# Worked problem: the fastest ripple during a growth interruption

## Problem

A model InGaAs film lies coherently on a GaAs substrate. Growth stops for a time $t$, and surface diffusion amplifies a weak ripple with straight ridges.

| Quantity | Film 1 | Film 2 |
|---|---|---|
| Mismatch strain magnitude $\varepsilon$ (given) | 0.02 | 0.022 |
| Temperature $T$ (given) | 770 K | 770 K |
| Initial amplitude $a_0$ of the fastest ripple (given) | 0.2 nm | 0.2 nm |
| Interruption $t$ | 30 s (given) | to be found |

Both films share these assumed model parameters:

- Young's modulus $E$ = 80 GPa and Poisson ratio $\nu$ = 0.3, isotropic and equal in film and substrate
- surface energy $\gamma$ = 1 J/m², isotropic and independent of strain
- volume per group-III–arsenic pair $\Omega$ = 0.045 nm³
- surface diffusivity $D_s$ = 100000 nm²/s
- areal density of mobile group-III atoms $\nu_s$ = 0.1 nm⁻²

Find (a) the fastest-growing wavelength in film 1, (b) its growth rate and final amplitude, and (c) the interruption that gives film 2 the same amplification.

**Premises.** The substrate is a deep half-space, the ripple stays within the film, and slopes are small. Composition and arsenic chemical potential are uniform, and one effective group-III species diffuses. No group-III atoms arrive or leave.

## Solution

### Step 1: stress under the ripple

Let $z$ point out of the solid, with tension positive. The surface is $h=a\cos kx$, and the flat film carries the equibiaxial stress

$$\sigma=\frac{E\varepsilon}{1-\nu}.$$

The sign of $\sigma$ will drop out, so the strain magnitude suffices.

**Pause and predict:** does a crest carry more or less stress than a trough?

To first order the normal is $(-h',1)$. A traction-free surface therefore needs $\delta\sigma_{xz}=\sigma h'$ and $\delta\sigma_{zz}=0$ at $z=0$. The Airy function

$$\Phi=-\sigma a z e^{kz}\cos kx$$

is biharmonic, decays into the solid and meets both conditions. It gives

$$\delta\sigma_{xx}=\left.\frac{\partial^2\Phi}{\partial z^2}\right|_{z=0}=-2\sigma k h.$$

The stress magnitude is lower at crests and higher at troughs.

The strain along the ridges is unchanged, so $\delta\sigma_{yy}=\nu\,\delta\sigma_{xx}$. The elastic energy density at the surface then changes by

$$\delta U=\frac{(1-\nu^2)\sigma}{E}\,\delta\sigma_{xx}=-\frac{2\sigma^2k}{E'}\,h,\qquad E'=\frac{E}{1-\nu^2}.$$

### Step 2: from energy to growth rate

Adding one pair costs the elastic energy $\Omega U$ and the surface energy $-\Omega\gamma h''$. Hence

$$\delta\mu=\Omega\left(\gamma k^2-\frac{2\sigma^2k}{E'}\right)h.$$

**Pause and predict:** which term wins at long wavelength?

The elastic term falls as $k$ and the surface term as $k^2$, so stress wins at small $k$. They balance at

$$k_c=\frac{2\sigma^2}{E'\gamma}.$$

With uniform arsenic potential, the gradient of $\mu$ drives the group-III atoms. The Nernst–Einstein relation for dilute mobile atoms and volume conservation give

$$J=-\frac{D_s\nu_s}{k_BT}\frac{\partial\mu}{\partial x},\qquad \frac{\partial h}{\partial t}=-\Omega\frac{\partial J}{\partial x}.$$

Inserting $\delta\mu$ yields $h\propto e^{st}$ with

$$s=B\,(k_ck^3-k^4),\qquad B=\frac{D_s\nu_s\gamma\Omega^2}{k_BT}.$$

### Step 3: the fastest ripple

**Pause and predict:** is the fastest wavelength longer or shorter than $\lambda_c=2\pi/k_c$?

Setting $ds/dk=Bk^2(3k_c-4k)=0$ gives $k_*=\tfrac34k_c$. Since $s$ vanishes at $0$ and $k_c$ and is positive between them, this is the maximum:

$$\lambda_*=\frac43\lambda_c,\qquad s_*=\frac{27}{256}Bk_c^4.$$

The fastest ripple is longer than the critical one.

**(a)** For film 1:

- $\sigma=E\varepsilon/(1-\nu)$ = 2.29 GPa
- $E'=E/(1-\nu^2)$ = 87.9 GPa
- $k_c=2\sigma^2/(E'\gamma)$ = 0.119 nm⁻¹, because 1 GPa/(J/m²) = 1 nm⁻¹
- $\lambda_c$ = 52.9 nm

The fastest wavelength is **$\lambda_*$ = 70.5 nm**.

**(b)** The thermal energy is $k_BT$ = 0.0664 eV, and $\gamma$ = 6.24 eV/nm². The units of $B$ are

$$\frac{(\mathrm{nm^2/s})(\mathrm{nm^{-2}})(\mathrm{eV/nm^2})(\mathrm{nm^6})}{\mathrm{eV}}=\mathrm{nm^4/s},$$

and its value is 1905 nm⁴/s. Multiplication by $27k_c^4/256$, in nm⁻⁴, gives **$s_*$ = 0.0401 s⁻¹**.

The amplitude grows by the factor $e^{s_*t}$ = 3.33, from 0.2 nm to **0.666 nm**.

### Step 4: a little more strain

**Pause and predict:** by what power of stress does $s_*$ rise?

At fixed $B$ and $E'$, $s_*\propto k_c^4$ and $k_c\propto\sigma^2$. Therefore

$$s_*\propto\sigma^8\propto\varepsilon^8.$$

**(c)** Film 2 has 1.10 times the strain, so its growth rate is 2.14 times as large. Equal amplification requires equal $s_*t$:

$$t_2=t_1\left(\frac{\varepsilon_1}{\varepsilon_2}\right)^8.$$

The interruption is **$t_2$ = 14.0 s**, and the fastest wavelength shortens to 58.3 nm.

Step 4 is illustrated by the growth rate $s$ of both films against ripple wavelength, at 770 K and with the same $B$ and $E'$. The extra strain in film 2 raises the maximum from 0.0401 to 0.0859 s⁻¹ and shifts it to a shorter wavelength. The vertical lines mark $\lambda_*$ for each film.

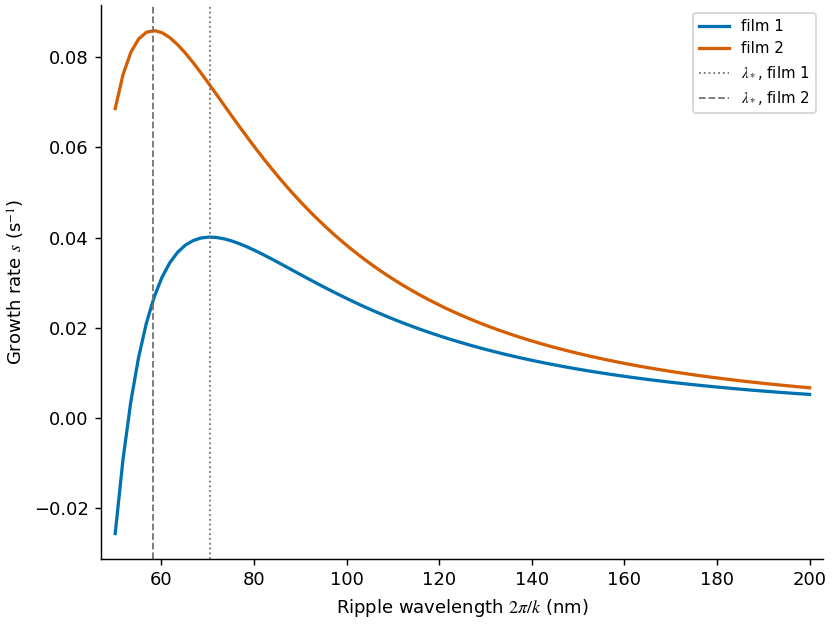

**Check the slope premise.** The final maximum slopes $ak_*$ are 0.0594 in film 1 and 0.0718 in film 2, both below 1/10.